# Airy gas with a curved turning surface: solution key

**Question (20 marks).** Electrons near the edge of a metal are modelled as independent, spin-unpolarised particles at zero temperature in a fixed effective potential. The metal lies at $z<0$, the potential is $v=Fz$ with $F>0$, and the chemical potential is 0.

(a) Derive the closed density of this Airy gas and its limit deep inside. (5)
(b) Identify where the flatness of the turning surface enters. (2)
(c) Replace the plane by a convex surface of radius $R$ and derive the first correction to the density. (6)
(d) Evaluate the correction for a model metal nanocrystal that serves as the storage node in a memory oxide. (3)
(e) Determine what a generalised gradient approximation (GGA) registers of the curvature at the turning surface. (4)

**Conventions.** The derivation uses units with $\hbar=m=1$, where $m$ is the free-electron mass, taken on both sides of the surface. The length unit and scaled coordinate are

$$l=(2F)^{-1/3},\qquad \zeta=z/l .$$

The natural energy is $Fl=1/(2l^2)$. The functions $\mathrm{Ai}$ and $\mathrm{Ai}'$ have argument $\zeta$ unless another is written. Scaled densities are written $N=l^3n$, and a prime on $N$ means $d/d\zeta$.

## (a) The flat result

**Orbitals.** The motion along $z$ obeys $-\tfrac12\psi''+Fz\,\psi=\varepsilon\psi$. The solution that decays outside is proportional to $\mathrm{Ai}(\zeta-\varepsilon/Fl)$. The completeness relation

$$\int_{-\infty}^{\infty}\mathrm{Ai}(\zeta-x)\,\mathrm{Ai}(\zeta'-x)\,dx=\delta(\zeta-\zeta')$$

fixes the normalisation per unit energy:

$$|\psi_\varepsilon(z)|^2=\frac{1}{Fl^2}\,\mathrm{Ai}^2\!\left(\zeta-\frac{\varepsilon}{Fl}\right).$$

**Sum over occupied states.** The motion parallel to the surface consists of plane waves with energy $k^2/2$. For a given $\varepsilon<0$, the occupied ones satisfy $k^2/2<-\varepsilon$. Including both spins, their number per area is $2\cdot\pi(-2\varepsilon)/(2\pi)^2=-\varepsilon/\pi$. With $e=-\varepsilon/(Fl)$ and $F=1/(2l^3)$,

$$n_0(z)=\frac{1}{2\pi l^3}\int_0^\infty e\,\mathrm{Ai}^2(\zeta+e)\,de .$$

**Closed form.** Put $t=\zeta+e$. The integral becomes $\int_\zeta^\infty(t-\zeta)\mathrm{Ai}^2(t)\,dt$, whose second derivative with respect to $\zeta$ is $\mathrm{Ai}^2(\zeta)$. Now consider

$$N_0(\zeta)=\frac{1}{3\pi}\left[\zeta^2\mathrm{Ai}^2-\zeta\,\mathrm{Ai}'^2-\tfrac12\mathrm{Ai}\,\mathrm{Ai}'\right].$$

Using $\mathrm{Ai}''=\zeta\,\mathrm{Ai}$, its derivatives are

$$N_0'=\frac{\zeta\,\mathrm{Ai}^2-\mathrm{Ai}'^2}{2\pi},\qquad N_0''=\frac{\mathrm{Ai}^2}{2\pi}.$$

The second derivative agrees with that of the integral divided by $2\pi$. Both expressions and their first derivatives vanish as $\zeta\to\infty$, so they are equal:

$$\boxed{n_0(z)=\frac{1}{3\pi l^3}\left[\zeta^2\mathrm{Ai}^2-\zeta\,\mathrm{Ai}'^2-\tfrac12\mathrm{Ai}\,\mathrm{Ai}'\right]}$$

**Deep inside.** For $\zeta\to-\infty$, let $\theta=\tfrac23|\zeta|^{3/2}+\tfrac{\pi}{4}$. The leading forms are $\mathrm{Ai}^2\to\sin^2\theta/(\pi|\zeta|^{1/2})$ and $\mathrm{Ai}'^2\to|\zeta|^{1/2}\cos^2\theta/\pi$. The squares combine to give

$$n_0\to\frac{|\zeta|^{3/2}}{3\pi^2l^3},\qquad N_0'\to-\frac{|\zeta|^{1/2}}{2\pi^2}.$$

The reduced gradient is defined by $s=|\nabla n|/[2(3\pi^2)^{1/3}n^{4/3}]$. Inserting these limits gives $s\to 3/(4|\zeta|^{3/2})$.

*Marks: normalisation 1, occupied sum 1, closed form 2, limit 1.*

## (b) Where flatness enters

Flatness enters when the parallel motion is described by plane waves. It makes the parallel energies a continuum that starts at zero, with local density of states $1/(2\pi)$ per spin. Let

$$\rho(z;w)=\int_{-\infty}^{-w}|\psi_\varepsilon(z)|^2\,d\varepsilon$$

be the density of the $z$ motion available to a parallel state of energy $w$. The flat density can then be written as

$$n_0(z)=\frac1\pi\int_0^\infty\rho(z;w)\,dw .$$

On a curved surface the potential varies along the tangent plane. The plane waves are then no longer eigenfunctions, and this integral over $w$ has to be replaced.

*Marks: identification 1, integral form 1.*

## (c) First correction from curvature

**Potential.** Take $v=F(r-R)$, where $r$ is the distance from the centre of a sphere. Place the origin on the turning surface, with $z$ along the outward normal and $\rho_\perp$ the distance from that normal. Then

$$r-R=\sqrt{(R+z)^2+\rho_\perp^2}-R=z+\frac{\rho_\perp^2}{2R}+O(R^{-2}).$$

To first order in $1/R$ the potential is therefore

$$v=Fz+\tfrac12\omega^2\rho_\perp^2,\qquad \omega^2=\frac FR .$$

The slope $F$ is held fixed. The $z$ motion keeps its continuous spectrum, so the model contains no waves returned from the opposite side of the particle.

**Parallel states.** The problem separates into the former $z$ motion and a two-dimensional oscillator. On the normal, $\rho_\perp=0$, oscillator states with non-zero angular momentum vanish. The remaining ones are

$$\chi_j=\sqrt{\frac{\omega}{\pi}}\;e^{-\omega\rho_\perp^2/2}L_j(\omega\rho_\perp^2),\qquad E_j=(2j+1)\omega,\qquad j=0,1,2,\dots$$

Since the Laguerre polynomials obey $L_j(0)=1$, each has $|\chi_j(0)|^2=\omega/\pi$. With two spins,

$$n(z)=\frac{1}{\pi}\sum_{j=0}^{\infty}2\omega\,\rho\big(z;(2j+1)\omega\big).$$

This is the midpoint sum, with step $h=2\omega$, of the integral in part (b).

**From sum to integral.** In a cell of width $h$ centred at $w_j$, Taylor expansion of a smooth function $f$ gives

$$\int_{\rm cell}f\,dw=h f(w_j)+\frac{h^3}{24}f''(w_j)+O(h^5).$$

For an $f$ that decays at infinity with its derivatives, $\sum_j h f''(w_j)\to-f'(0)$. Summing over the cells therefore yields

$$h\sum_j f(w_j)=\int_0^\infty f\,dw+\frac{h^2}{24}f'(0)+O(h^4).$$

Here $f(w)=\rho(z;w)$, and its derivative at zero is

$$f'(0)=-|\psi_0(z)|^2=-\frac{\mathrm{Ai}^2(\zeta)}{Fl^2}.$$

With $h^2/24=\omega^2/6=F/(6R)$, the slope cancels:

$$\boxed{n(z)=n_0(z)-\frac{\mathrm{Ai}^2(z/l)}{6\pi l^2R}+O(R^{-2})\quad\text{at fixed }\zeta}$$

In scaled form, with $\kappa=l/R$,

$$N=N_0+\kappa N_1,\qquad N_1=-\frac{\mathrm{Ai}^2}{6\pi}.$$

The convex curvature lowers the density wherever $\mathrm{Ai}$ is non-zero.

**At the turning surface.** At $\zeta=0$ the flat density is $N_0(0)=-\mathrm{Ai}(0)\mathrm{Ai}'(0)/(6\pi)$. Hence

$$\frac{n-n_0}{n_0}\bigg|_{\zeta=0}=-a\,\frac lR,\qquad a=\frac{\mathrm{Ai}(0)}{|\mathrm{Ai}'(0)|}=\frac{\Gamma(1/3)}{3^{1/3}\,\Gamma(2/3)},$$

with $a=$ 1.372.

**Deep inside.** The mean of $\sin^2\theta$ over an oscillation is $\tfrac12$, so the mean of $\mathrm{Ai}^2$ tends to $1/(2\pi|\zeta|^{1/2})$. Division by the limiting density gives a mean relative correction of $-\kappa/(4\zeta^2)$. It falls with the inverse square of the depth.

**Cylindrical surface.** The first-order density response is linear in the added potential. The terms $F x^2/(2R)$ and $F y^2/(2R)$ contribute equally by rotation about the normal. A cylinder has one of them, so its first correction is half that of a sphere with the same radius and slope.

*Marks: oscillator potential 1, states on the normal 2, midpoint expansion 2, result 1.*

## (d) Size for a metal nanocrystal

The model nanocrystal has a turning surface of radius 3 nm. The slope of its effective potential there is assumed to be 10 eV/nm. With units restored,

$$l=\left(\frac{\hbar^2}{2mF}\right)^{1/3},$$

which gives $l=$ 0.156 nm and $l/R=$ 0.0521.

At the turning surface the flat density is 1.28 nm⁻³. The curvature changes it by −0.0914 nm⁻³, a relative change of −7.14 %. Neighbouring positions give:

| $\zeta$ | Flat density $N_0=l^3n_0$ | First correction relative to $n_0$ (%) |
|---|---:|---:|
| $-2$ | 0.0956 | −0.149 |
| $-1$ | 0.0307 | −2.58 |
| $0$ | 0.00487 | −7.14 |
| $1$ | 3.97 × 10⁻⁴ | −12.7 |

Across these four positions, the relative correction grows in magnitude from the inside outwards.

**Check of the expansion.** In scaled variables the oscillator energy is $\omega/(Fl)=\sqrt{2\kappa}$. The complete sum of part (c) at the turning surface is

$$N(0)=\frac{\sqrt{2\kappa}}{\pi}\sum_{j=0}^{\infty}G\big((2j+1)\sqrt{2\kappa}\big),\qquad G(x)=\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x).$$

It gives a relative change of −7.04 %. This differs from the first-order value by less than one twentieth of the correction. The comparison tests the sum-to-integral step for the oscillator potential; the $O(R^{-2})$ terms of the spherical potential are outside it.

The radius $R$ is varied in the plot of the relative density reduction at the turning surface, with the slope held at 10 eV/nm. The first-order result and the complete oscillator sum nearly coincide at large radii, while at small radii the first-order result slightly overestimates the reduction. The horizontal line marks the 1 % tolerance used next.

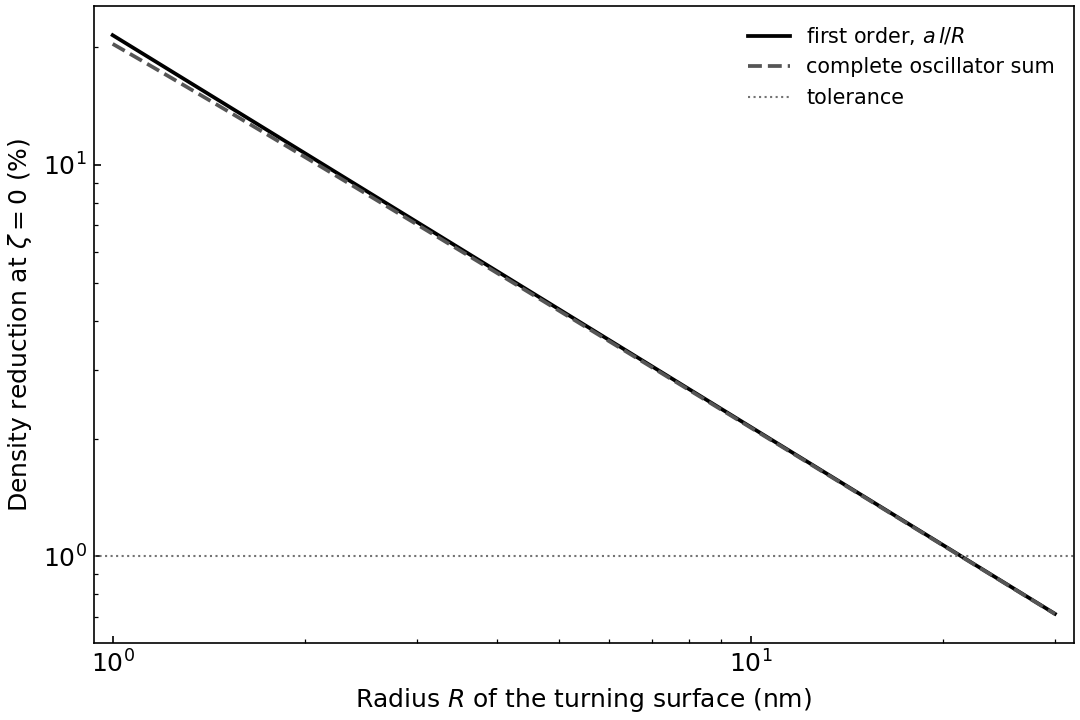

**Radius for a chosen tolerance.** Setting $a\,l/R$ equal to 1 % gives $R=$ 21.4 nm at the same assumed slope. For a cylindrical metal line with the nanocrystal's radius and slope, the relative change at the turning surface is −3.57 %.

*Marks: length and ratio 1, density change 1, check or tolerance 1.*

## (e) What a GGA registers

A GGA assigns an exchange-correlation energy density from $n$ and $|\nabla n|$, or equivalently from $n$ and $s$. The question is whether these two quantities distinguish the curved turning surface from some point of a flat Airy gas.

**Change of $s$.** On the normal the gradient points along $z$. At $\zeta=0$,

$$\frac{N_1}{N_0}=-a,\qquad \frac{N_1'}{N_0'}=-\frac{2a}{3}.$$

Because $s\propto|N'|/N^{4/3}$, the first-order change is

$$\delta\ln s=\kappa\left(-\frac{2a}{3}+\frac{4a}{3}\right)=\frac{2a}{3}\kappa .$$

The flat value at the turning plane is $s=$ 2.08, whatever the slope. In the nanocrystal model $s$ rises by 4.76 % to first order.

**The matching flat point.** In the flat gas, at $\zeta=0$, $N_0'/N_0=-3/a$ and $N_0''/N_0'=-a^2$. Therefore

$$\frac{d\ln s}{d\zeta}=\frac4a-a^2 .$$

This is positive. The flat gas reaches the curved value of $s$ at

$$\zeta_*=c\,\kappa,\qquad c=\frac{2a/3}{4/a-a^2},$$

with $c=$ 0.884. The matching point lies outside the flat turning plane. The length $l$ of the flat gas can then be chosen to match $n$ as well, because $s$ depends on $\zeta$ alone. Every GGA thus assigns the same exchange-correlation energy density to the curved turning surface and to this flat point.

**The Laplacian separates them.** Define the reduced Laplacian $q=\nabla^2n/[4(3\pi^2)^{2/3}n^{5/3}]$. Near the normal, a lateral displacement $\rho_\perp$ raises the local potential by $F\rho_\perp^2/(2R)$. The accompanying lateral tilt is odd about the displaced point and has no first-order effect on the density there. The scaled density is then $N_0(\zeta+\rho_\perp^2/(2Rl))+\kappa N_1(\zeta)$ to first order in $\kappa$, and

$$l^5\nabla^2n=N_0''+\kappa\,(N_1''+2N_0').$$

At $\zeta=0$, $N_1''=-\mathrm{Ai}'^2/(3\pi)$ and $2N_0'=-\mathrm{Ai}'^2/\pi$. Division by $N_0''=\mathrm{Ai}^2/(2\pi)$ gives $-8/(3a^2)$. Including the factor $n^{-5/3}$,

$$\delta\ln q_{\rm curved}=\kappa\left(\frac{5a}{3}-\frac{8}{3a^2}\right).$$

For the flat gas, $N_0'''/N_0''=-2/a$ at $\zeta=0$, so $d\ln q/d\zeta=-2/a+5/a=3/a$. At the matching point $\delta\ln q_{\rm flat}=3c\kappa/a$. The difference is

$$\boxed{\ln\frac{q_{\rm curved}}{q_{\rm flat}}=\kappa\left(\frac{5a}{3}-\frac{8}{3a^2}-\frac{3c}{a}\right)+O(\kappa^2)}$$

The bracket equals −1.06. For the nanocrystal model the first-order difference in $q$ is −5.54 %.

**Conclusion.** The curvature changes both inputs of a GGA, but a flat gas with another slope and position reproduces the pair. The two points differ in $\nabla^2n$ at first order in $l/R$, and a GGA has no argument that carries this difference.

*Marks: change of $s$ 1, matching point 1, Laplacian 1, conclusion 1.*